Dear colleague,

The site-blocking law for oxynitride growth in NO contains a transport assumption: the NO concentration at the silicon interface equals the concentration just inside the outer surface of the film. Below I let the two differ and derive what this does to growth on hydrogen-terminated Si(100) at 900\,$^\circ$C.

\section*{Where the assumption enters}

Let $x$ be the added thickness and $\theta=x/x_s$ the fraction of reaction sites that are blocked. The reaction at the interface is taken as first order in the local NO concentration $C_i$, with rate coefficient $\kappa$ (a length per time) when all sites are free. If each unit volume of added film consumes $N$ molecules of NO, then
\begin{equation}
\frac{dx}{dt}=\frac{\kappa C_i}{N}\left(1-\frac{x}{x_s}\right).
\end{equation}
Let $C_0$ be the dissolved concentration just inside the outer surface, held constant by the gas. Fast transport means $C_i=C_0$. With $k=\kappa C_0/N$ and $x(0)=0$, integration gives
\begin{equation}
x_0(t)=x_s\left(1-e^{-kt/x_s}\right),
\end{equation}
where the subscript marks the fast-transport result. The initial rate is $k$ and the limiting added thickness is $x_s$.

\section*{Letting the film resist}

Now let NO diffuse through the film with a constant diffusivity $D$. I take the flux as steady and uniform across the film, with no reaction on the way. On your hydrogen-terminated surface I count time from the start of film growth and set the initial film thickness to zero, so the diffusion path is $x$ itself. Equating the arriving flux to the consumed flux gives
\begin{equation}
\frac{D(C_0-C_i)}{x}=\kappa\left(1-\frac{x}{x_s}\right)C_i ,
\qquad
C_i=\frac{C_0}{1+(\kappa x/D)(1-x/x_s)} .
\end{equation}
Insert this $C_i$ into the growth rate and take the reciprocal. With $B=2DC_0/N$, the reaction and the transport contribute separate terms:
\begin{equation}
\frac{dt}{dx}=\frac{1}{k(1-x/x_s)}+\frac{2x}{B}.
\end{equation}
Integration from $x=0$ gives
\begin{equation}
t=-\frac{x_s}{k}\ln\left(1-\frac{x}{x_s}\right)+\frac{x^2}{B}.
\end{equation}
The first term is the site-blocking law solved for time. The second is the delay caused by transport: a film of thickness $x$ arrives later by $x^2/B$. The initial rate is still $k$, because there is no film to cross at $x=0$. The limit is still $x_s$, because the logarithm diverges there while the delay stays finite.

\section*{The first correction to the thickness}

To obtain thickness at a given time, define
\begin{equation}
u=\frac{x}{x_s},\qquad \tau=\frac{kt}{x_s},\qquad
\varepsilon=\frac{2kx_s}{B}=\frac{\kappa x_s}{D}.
\end{equation}
The growth law becomes
\begin{equation}
\tau=-\ln(1-u)+\frac{\varepsilon u^2}{2}.
\end{equation}
Write $u=u_0+\varepsilon u_1+O(\varepsilon^2)$ with $u_0=1-e^{-\tau}$. At first order in $\varepsilon$, with $\tau$ fixed,
\begin{equation}
0=\frac{u_1}{1-u_0}+\frac{u_0^2}{2},
\end{equation}
and therefore
\begin{equation}
x(t)=x_0(t)-\frac{\varepsilon x_s}{2}\,e^{-\tau}\left(1-e^{-\tau}\right)^2+O(\varepsilon^2).
\end{equation}
The correction vanishes at both ends of the growth. Early on, the film is too thin to resist; late in the run, $x$ and $x_0$ approach the same limit $x_s$.

Its largest size follows from maximising $u_0^2(1-u_0)$, which gives $u_0=2/3$, or $\tau=\ln 3$. The first-order shortfall there is
\begin{equation}
\Delta x_{\max}=\frac{2}{27}\,\varepsilon x_s=\frac{4kx_s^2}{27B}.
\end{equation}
Relative to $x_0=2x_s/3$ at that moment, it is $\varepsilon/9$.

\section*{Size for your growth}

For a model of your run at 900\,$^\circ$C I assume a limiting thickness $x_s=$ 2 nm and an initial rate $k=$ 0.01 nm/s. For transport I assume $D=$ 2 × 10⁻⁹ cm$^2$/s, $C_0=$ 5 × 10¹⁶ cm$^{-3}$ and $N=$ 4 × 10²² cm$^{-3}$. The numbers below belong to this model.

These values give $B=$ 0.500 nm$^2$/s and $\varepsilon=$ 0.0800. The largest first-order shortfall is 11.9 pm, reached at 220 s. It amounts to 0.889\% of the site-blocking thickness at that time. Solving the full growth law at the same time gives a shortfall of 11.7 pm. The delay in reaching a given thickness approaches 8 s as $x$ approaches $x_s$.

The course of the run is as follows. The third column uses the first correction, and the fourth the full growth law.

\begin{center}
\begin{tabular}{cccc}
\hline
$t$ (s) & $x_0$ (nm) & first-order shortfall (pm) & full shortfall (pm)\\
\hline
100 & 0.787 & 7.51 & 7.39\\
200 & 1.26 & 11.8 & 11.6\\
400 & 1.73 & 8.09 & 8.14\\
800 & 1.96 & 1.41 & 1.44\\
\hline
\end{tabular}
\end{center}

If your own fit gives other values of $k$ and $x_s$ and $\varepsilon$ is still small compared with 1, use the expression for $\Delta x_{\max}$ directly. At fixed $B$, this largest first-order shortfall is proportional to the initial rate and to the square of the limiting thickness.

How small must $\varepsilon$ be for the first correction to suffice? The plot shows the shortfall as a percentage of $x_0$ against $\varepsilon$, with the scaled time held at $\tau=\ln 3$, from the first correction and from the full growth law. The curves nearly coincide at the model's $\varepsilon=$ 0.0800 and then separate: at $\varepsilon=1$ the first correction gives 11.1\%, the full law 9.89\%.

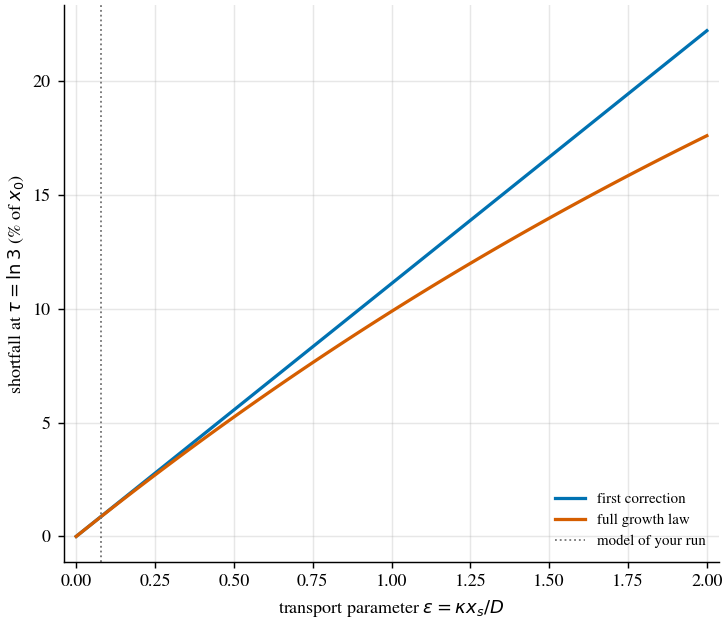

\section*{A way to see the correction}

Changing the NO pressure will not separate transport from site blocking under these premises. Suppose $C_0$ is proportional to pressure while $\kappa$, $D$, $N$ and $x_s$ do not depend on it. Multiplying the growth law by $C_0$ gives
\begin{equation}
C_0t=-\frac{Nx_s}{\kappa}\ln\left(1-\frac{x}{x_s}\right)+\frac{Nx^2}{2D}.
\end{equation}
The right-hand side contains no pressure. Curves of thickness against the product of pressure and time therefore coincide, whether or not transport matters.

A starting oxide does separate them. Let it have thickness $x_i$, be inert, and share the film's $D$ and $C_0$; let $k$ and $x_s$ keep their values. The diffusion path is then $x_i+x$, and the growth law becomes
\begin{equation}
t=-\frac{x_s}{k}\ln\left(1-\frac{x}{x_s}\right)+\frac{x^2+2x_ix}{B}.
\end{equation}
Its initial rate is
\begin{equation}
\left.\frac{dx}{dt}\right|_{x=0}=\frac{k}{1+2kx_i/B}.
\end{equation}
For an assumed starting oxide of 4 nm, the model's initial rate falls by 13.8\% relative to the hydrogen-terminated start. With fast transport the two initial rates would be equal. Comparing the two starts at the same temperature and pressure thus tests the transport assumption, provided the starting oxide leaves the interface reaction unchanged.